Field penalty of a zinc-depleted gap in InP: a wrong attempt and its repair

The n side of a model InP tunnel junction is grown first. At time zero the donor supply stops. Growth continues at a constant rate g, and zinc incorporation sets in abruptly after a gas-switching delay τ. The dopants do not move, so an undoped gap of thickness s separates two uniformly doped sides. We use the one-dimensional depletion approximation, with fully ionised dopants, uniform permittivity ε and sides thicker than their depleted parts. F is the magnitude of the peak field and q the elementary charge.

The assumed parameters are N_D = 2 × 10¹⁹ cm⁻³, N_A = 5 × 10¹⁸ cm⁻³, g = 0.25 nm/s and τ = 12 s. Compiled values at 300 K are ε/ε₀ = 12.34 (Rakita 2019) and E_g = 1.35 eV (Wing 2021). The junction potential is assumed fixed at V = E_g/q, which aligns the p-side valence edge with the n-side conduction edge. With 1/N = 1/N_A + 1/N_D, the junction without a gap has

W₀ = √(2εV/(qN)) = 21.5 nm,  F₀ = 2V/W₀ = 1.26 MV/cm.

The wrong attempt

(1) The delay is 12 s, so s = 12 nm. (Wrong.)

(2) The depletion width is W = √(W₀² + s²) = 24.6 nm.

(3) With u = s/W₀, the field ratio is F/F₀ = √(1 + u²) − u = 0.586.

The wrong conclusion is that the gap costs 41.4 % of the field.

The symptom

The answer depends on the unit of time. Written as 0.20 min, the same delay would give s = 0.20 nm and a loss of 0.93 %. The growth rate is also missing: if growth were halted during the delay, no undoped material would form, yet the attempt would predict the same penalty.

The faulty line

Line (1) equates a length to a time. Reading seconds as nanometres silently inserts a growth rate of 1 nm/s. The gap is the thickness grown during the delay:

s = ∫ g dt = gτ, with t running from 0 to τ.

The mended derivation

Let xₙ and xₚ be the depleted lengths of the doped sides. Gauss's law gives εF = qN_D xₙ = qN_A xₚ, so their sum is x = εF/(qN). The field rises linearly across xₙ, stays at F across the uncharged gap and falls linearly across xₚ. The area of this trapezoid is the junction potential:

V = F(s + x/2) = (qN/ε)(sx + x²/2).

Hence x² + 2sx = W₀², whose positive root is x = √(W₀² + s²) − s. Since W = x + s and F/F₀ = x/W₀,

W = √(W₀² + (gτ)²),

F/F₀ = √(1 + (gτ/W₀)²) − gτ/W₀.

The formulas in lines (2) and (3) were therefore sound, and the penalty now vanishes at g = 0. For the model, s = 3.0 nm, W = 21.7 nm and F/F₀ = 0.870, a loss of 13.0 %.

The size of the error

The attempt makes the gap 4.0 times too thick. It gives F = 0.738 MV/cm instead of 1.09 MV/cm, which is 32.6 % too low, and overstates the field loss by a factor of 3.2. Because d(F/F₀)/du = u/√(1 + u²) − 1 is negative, the slip underestimates the field for g below 1 nm/s and overestimates it for g above that rate.

The growth rate g is varied in the plot of F/F₀, with τ = 12 s and W₀ = 21.5 nm held fixed. The mended ratio starts from 1 at g = 0 and falls steadily, while the attempt stays at 0.586 whatever the rate. The two agree only at the silently inserted 1 nm/s; at the model's 0.25 nm/s the mended curve lies well above the attempt, at 0.870.

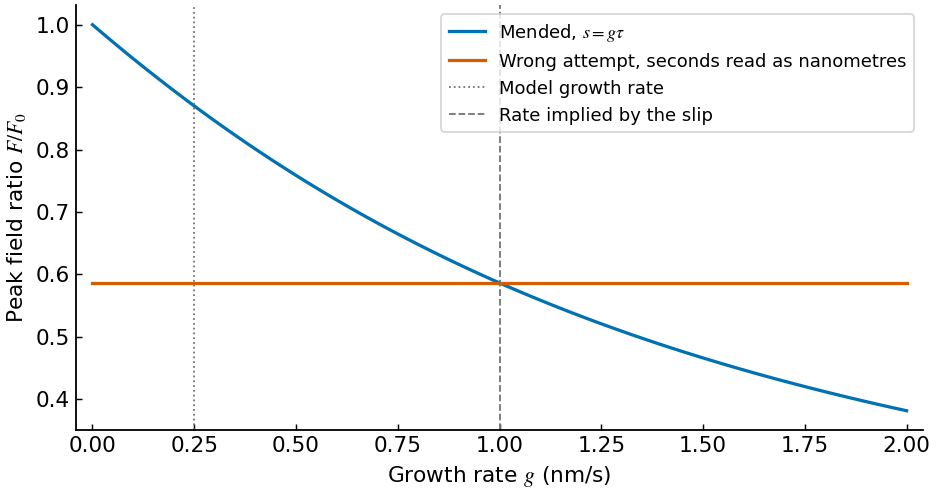

